# Critical field of a triangular profile in Lambert form

**The statement.** Let impact ionisation in a uniformly doped drift layer follow one effective coefficient of Chynoweth form, $\alpha(E)=a\,e^{-b/E}$, with constant $a$ and $b$. Let the field fall linearly from its peak $E_m$ to zero. To leading order in large $b/E_m$, avalanche breakdown sets in when the peak field reaches

$$E_L=\frac{b}{2W_0\!\left(\tfrac12\sqrt K\right)},\qquad K=\frac{\varepsilon ab}{qN}. \tag{1}$$

Here $N$ is the donor density, $\varepsilon$ the permittivity along the field and $q$ the elementary charge. $W_0$ is the principal Lambert function, defined by $W_0(z)\,e^{W_0(z)}=z$ and positive for $z>0$. We take $K>e$ throughout. A model with a single ionising layer has (1) as its exact solution. The critical field of the full triangle, written $E_c$, lies above $E_L$ by a margin for which (9) gives an upper bound.

**At "triangular field".** The junction is an abrupt, planar p⁺n junction at $x=0$, with the n layer at $x>0$. The donors in the depleted region are fully ionised, and the charge of mobile carriers is omitted from Poisson's equation. The p⁺ side is taken to carry no voltage and no ionisation. The n layer is at least as thick as the depleted width $w$. With $E$ the magnitude of the field, Gauss's law gives $dE/dx=-qN/\varepsilon$, so that

$$E(x)=E_m\left(1-\frac xw\right),\qquad w=\frac{\varepsilon E_m}{qN},\qquad V=\frac{\varepsilon E_m^2}{2qN}. \tag{2}$$

The voltage $V$ is the whole potential drop, applied plus built-in. We measure the peak field by $u=b/E_m$, so a larger $u$ means a weaker field.

**At "effective coefficient".** Take the electron and hole coefficients to be set by the local field and to share the constant $b$, so that $\alpha_{n,p}=a_{n,p}\,e^{-b/E}$. Under reverse bias electrons drift toward $x=w$ and holes toward $x=0$. In a steady state with no recombination and no other generation, the magnitudes of the current densities add to a constant $J=J_n+J_p$, and $dJ_n/dx=\alpha_nJ_n+\alpha_pJ_p$. The variable $\tau(x)=\int_0^x e^{-b/E}\,dx'$ removes the field from this equation:

$$\frac{dJ_n}{d\tau}=(a_n-a_p)J_n+a_pJ .$$

Breakdown is defined as a current that sustains itself with nothing injected, $J_n(0)=0$ and $J_p(w)=0$. The first condition gives

$$J_n=\frac{a_pJ}{a_n-a_p}\left[e^{(a_n-a_p)\tau}-1\right].$$

The second requires $J_n(w)=J$, that is $e^{(a_n-a_p)\tau(w)}=a_n/a_p$. Taking the logarithm gives

$$I\equiv\int_0^w a\,e^{-b/E(x)}\,dx=1,\qquad a=\frac{a_n-a_p}{\ln(a_n/a_p)}. \tag{3}$$

The effective prefactor is thus the logarithmic mean of the two prefactors, and it tends to their common value when they become equal. In that equal case an injected electron current obeys $J=J_n(0)+IJ$. It is multiplied by $M=1/(1-I)$, which diverges at (3).

**At "the ionisation sits near the peak".** Along the triangle the exponent is $b/E(x)=u/(1-x/w)$, whose slope at the junction is $u/w$. The coefficient therefore starts to fall as $e^{-x/\lambda}$, with

$$\lambda=\frac wu=\frac{\varepsilon E_m^2}{qNb}. \tag{4}$$

This length contains two powers of the peak field. One comes from the depleted width, which grows as $E_m$. The other comes from the fraction $1/u$ of that width over which the coefficient decays, which also grows as $E_m$.

**The smallest model: one ionising layer.** Keep the electrostatics (2), but confine the ionisation to a single slab at the junction. Give the slab the uniform coefficient $\alpha(E_m)$ and the thickness $\lambda$. It then has the same ionisation integral as the exponential $\alpha(E_m)\,e^{-x/\lambda}$ taken over all $x>0$. Condition (3) reduces to one product, $\alpha(E_m)\lambda=1$, or

$$K\,\frac{e^{-u}}{u^2}=1 . \tag{5}$$

Write this as $u^2e^u=K$, take the positive square root and divide by 2:

$$\frac u2\,e^{u/2}=\frac{\sqrt K}{2},\qquad u_L=2W_0\!\left(\tfrac12\sqrt K\right).$$

With $E_L=b/u_L$ this is (1), and no approximation has been made within the model. The square root and both factors of 2 come from the square in (4). The function $ye^y$ is negative for $y<0$ and rises monotonically from zero for $y>0$, so the real solution is unique and belongs to the principal branch. The premise $K>e$ gives $u_L>1$, which places the slab inside the depleted region.

**At "why a Lambert function".** A slab of fixed thickness $d$, with $ad>1$, would break down at $E=b/\ln(ad)$, whatever the doping, as long as the slab lies inside the region depleted at that field. Equation (5) is the same relation with $d$ replaced by $\lambda\propto E_m^2/N$. The doping enters through this thickness. The unknown field now stands both in an exponent and in a power, and $W_0$ inverts that combination.

**At "leading order": the full triangle.** In (3) change the variable from $x$ to $v=b/E$, for which $dx=(\varepsilon b/qN)\,dv/v^2$. Then put $v=u+t$:

$$I(u)=K\int_u^\infty\frac{e^{-v}}{v^2}\,dv=K\,e^{-u}g(u),\qquad g(u)=\int_0^\infty\frac{e^{-t}\,dt}{(u+t)^2}. \tag{6}$$

In terms of the exponential integral $\mathcal E_2(u)=\int_1^\infty e^{-uy}\,y^{-2}\,dy$, this reads $I=K\,\mathcal E_2(u)/u$. The integral $I(u)$ falls monotonically from infinity to zero as $u$ grows. Hence $I=1$ has one root $u_c$, and $E_c=b/u_c$.

The function $g$ is an average of $(u+t)^{-2}$ over the normalised weight $e^{-t}$. The variable $t$ labels position: it is zero at the junction and infinite at the depletion edge. Putting the whole weight on the single site $t=0$ gives $g=1/u^2$ and returns (5). The one-layer model is therefore the one-site version of (6), with the site at the peak of the field.

**The site can be moved.** Put the whole weight at $t=s$ instead, with $0\le s\le1$. The breakdown condition becomes $Ke^{-u}/(u+s)^2=1$. This is (5) for the variable $u+s$, with $K$ replaced by $Ke^s$, so

$$u(s)=2W_0\!\left(\tfrac12\sqrt{Ke^s}\right)-s . \tag{7}$$

The mean of $t$ under the weight $e^{-t}$ is 1. A site at $s=1$ thus averages every linear function of $t$ correctly, and it is the one-point Gauss–Laguerre rule. Write $u_G=u(1)$, which is positive for $K>1$, and $E_G=b/u_G$.

**The two sites enclose the full result.** The function $(u+t)^{-2}$ decreases with $t$, so its average is smaller than its value at $t=0$. It is also strictly convex, so by Jensen's inequality its average is larger than its value at the mean, $t=1$. The three versions of the ionisation integral all decrease with $u$, so their roots are ordered as the integrals are:

$$\frac1{(u+1)^2}<g(u)<\frac1{u^2},\qquad u_G<u_c<u_L,\qquad E_L<E_c<E_G . \tag{8}$$

The first pair of inequalities gives $u^2g(u)\to1$ as $u\to\infty$, which is the meaning of "leading order" in the statement. It also shows that some site between 0 and 1 reproduces $u_c$ through (7). That site is $s_c=g(u_c)^{-1/2}-u_c$.

**At "large $b/E_m$": how large.** Let $\delta=u_L-u_c$, which is positive. At the root, (6) and (8) give $Ke^{-u_c}<(u_c+1)^2$. Inserting $K=u_L^2e^{u_L}$ and taking logarithms gives

$$\delta<2\ln\left(1+\frac{1-\delta}{u_L}\right)\le\frac{2(1-\delta)}{u_L},$$

where the last step uses $\ln(1+y)\le y$. Hence $\delta<2/(u_L+2)$. Since $E_L/E_c=u_c/u_L$, the relative shortfall $\Delta$ of the Lambert field obeys

$$0<\Delta\equiv1-\frac{E_L}{E_c}<\frac{2}{u_L(u_L+2)} . \tag{9}$$

This bound is evaluated from (1) alone, without solving the full problem. It falls as $1/u_L^2$ for large $u_L$.

**The one-layer model in numbers.** Take a model drift layer of the 4H-SiC kind, with $x$ along the $c$ axis and $N$ = 10¹⁶ cm⁻³. Its parameters are assumed round values: $\varepsilon/\varepsilon_0$ = 10, $a$ = 2 × 10⁷ cm⁻¹ and $b$ = 20 MV/cm. All results below belong to this model.

These values give $K$ = 2.21 × 10⁵ and $u_L$ = 8.12, so that $E_L$ = 2.46 MV/cm. The depleted width is 13.6 µm and the voltage is 1677 V. The ionising slab is 1.68 µm thick. Its coefficient is 5960 cm⁻¹, the reciprocal of that thickness, as (5) requires.

**The full triangle in numbers.** Solving $I=1$ with (6) gives $u_c$ = 7.95 and $E_c$ = 2.51 MV/cm, with a width of 13.9 µm and a voltage of 1748 V. The Lambert field is low by 2.04 %, against the bound of 2.43 % from (9). The voltage goes as the square of the field and is low by 4.0 %. The site at $s=1$ gives $E_G$ = 2.52 MV/cm, which is high by 0.31 %. The site that reproduces the full result lies at $s_c$ = 0.866.

At $x=\lambda$ the variable $v$ equals $u^2/(u-1)$, so the part of the integral beyond that depth is $I\big(u^2/(u-1)\big)$. At breakdown the first length $\lambda$, which is 12.6 % of the depleted width, therefore holds 75 % of the ionisation integral.

Give the model the compiled band gap of 4H-SiC, $E_g$ = 3.26 eV (Deguchi 2016). A carrier then gains the gap energy from the peak field over a distance $E_g/(qE_c)$ = 13.0 nm. Over that distance from the junction the coefficient falls by 0.74 %.

**The integral is further off than the field.** At the field $E_L$ the full triangle has $I=u_L^2\,g(u_L)$ = 0.816. For equal electron and hole coefficients this is a finite multiplication, $M$ = 5.4. The integral falls short of 1 by 18 %, far more than the field falls short of $E_c$. The reason follows from (6), which gives at fixed doping

$$\frac{d\ln I}{d\ln E_m}=\frac1{u\,g(u)} .$$

At breakdown this slope is 9.78. A relative error in the integral is divided by about this factor when it is converted into a relative error in the field.

**At "logarithmic in the doping".** The logarithm of (5) is

$$u_L+2\ln u_L=\ln\frac{N_*}{N},\qquad N_*=\frac{\varepsilon ab}{q}.$$

As $N\to0$, $u_L$ grows without limit and $(\ln u_L)/u_L\to0$. Thus $E_L$ is asymptotic to $b/\ln(N_*/N)$: the field rises with doping as the reciprocal of a logarithm. In the model $N_*$ = 2.21 × 10²¹ cm⁻³, and the term $2\ln u_L$ = 4.19 is about a third of $\ln K$ = 12.3. Dropping it gives 1.63 MV/cm, which is 35 % below $E_c$.

Differentiating the same relation gives the local doping exponent of the one-layer model. For the full triangle, $I$ is proportional to $1/N$ at fixed peak field, so holding $I=1$ makes the exponent the reciprocal of the slope found above:

$$\gamma_L=\frac{d\ln E_L}{d\ln N}=\frac1{u_L+2},\qquad \gamma_c=\frac{d\ln E_c}{d\ln N}=u_c\,g(u_c). \tag{10}$$

At the chosen doping $\gamma_L$ = 0.0988 and $\gamma_c$ = 0.102. A power law $E_c\propto N^{\gamma_c}$ is the tangent to the curve on logarithmic axes, and its exponent changes with the doping at which it is drawn.

| $N$ (cm⁻³) | $u_L$ | $E_L$ (MV/cm) | $E_c$ (MV/cm) | $E_G$ (MV/cm) | $\Delta$ (%) | bound (9) (%) | $\gamma_c$ |
|---|---|---|---|---|---|---|---|
| 10¹⁵ | 10.00 | 1.999 | 2.028 | 2.032 | 1.43 | 1.67 | 0.085 |
| 10¹⁶ | 8.12 | 2.464 | 2.515 | 2.523 | 2.04 | 2.43 | 0.102 |
| 10¹⁷ | 6.32 | 3.166 | 3.266 | 3.286 | 3.07 | 3.81 | 0.126 |

Two decades of doping raise $E_c$ by a factor of 1.61. The second decade adds more to the field than the first, whereas $b/E_c$ falls by nearly equal steps, 1.91 and then 1.83. The quantity that is nearly linear in $\ln N$ is the reciprocal of the critical field.

The critical field $E_c$ bends upward against $\ln N$ and stays enclosed between $E_L$ just below it and $E_G$ still closer above, in a gap that widens with doping, while the bare logarithm $b/\ln(N_*/N)$ lies far below all three. The figure plots these four fields against the donor density, with $\varepsilon/\varepsilon_0$ = 10, $a$ = 2 × 10⁷ cm⁻¹ and $b$ = 20 MV/cm held fixed.

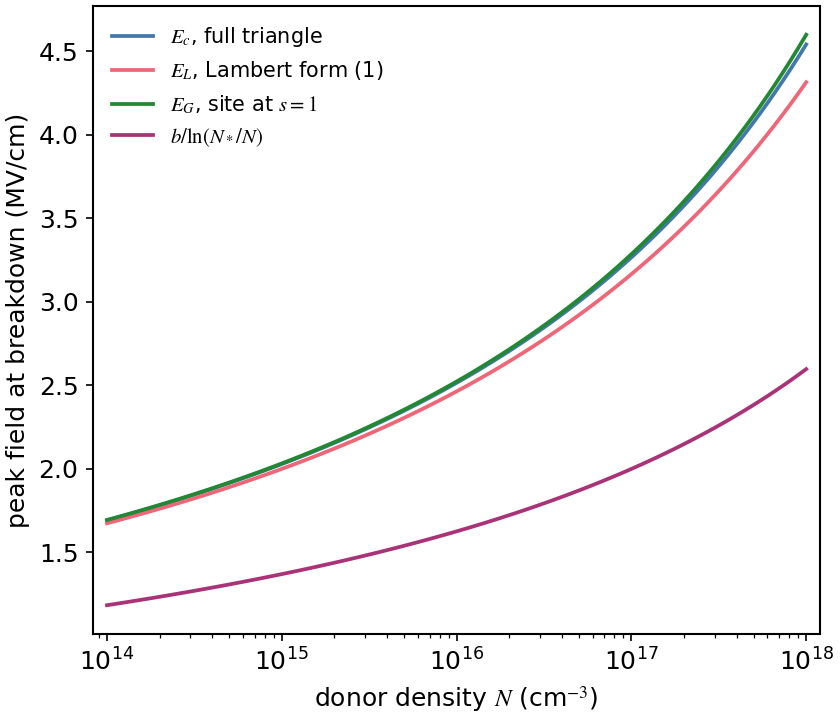

**At "critical field" in the on-resistance.** Cut the drift layer to the width $w$ that is depleted at breakdown. In the on state let it conduct over that whole width, with electron density $N$ and a mobility $\mu$ independent of doping. Its resistance times area is $R=w/(q\mu N)$, which by (2) is proportional to $E_c/N^2$. The breakdown voltage is proportional to $E_c^2/N$. With (10), and for $\gamma_c<1/2$,

$$\frac{d\ln R}{d\ln V}=\frac{2-\gamma_c}{1-2\gamma_c}.$$

A critical field independent of doping would give the exponent 2. The model gives 2.39 at $N$ = 10¹⁶ cm⁻³, because a layer designed for a higher voltage is more lightly doped and breaks down at a lower field.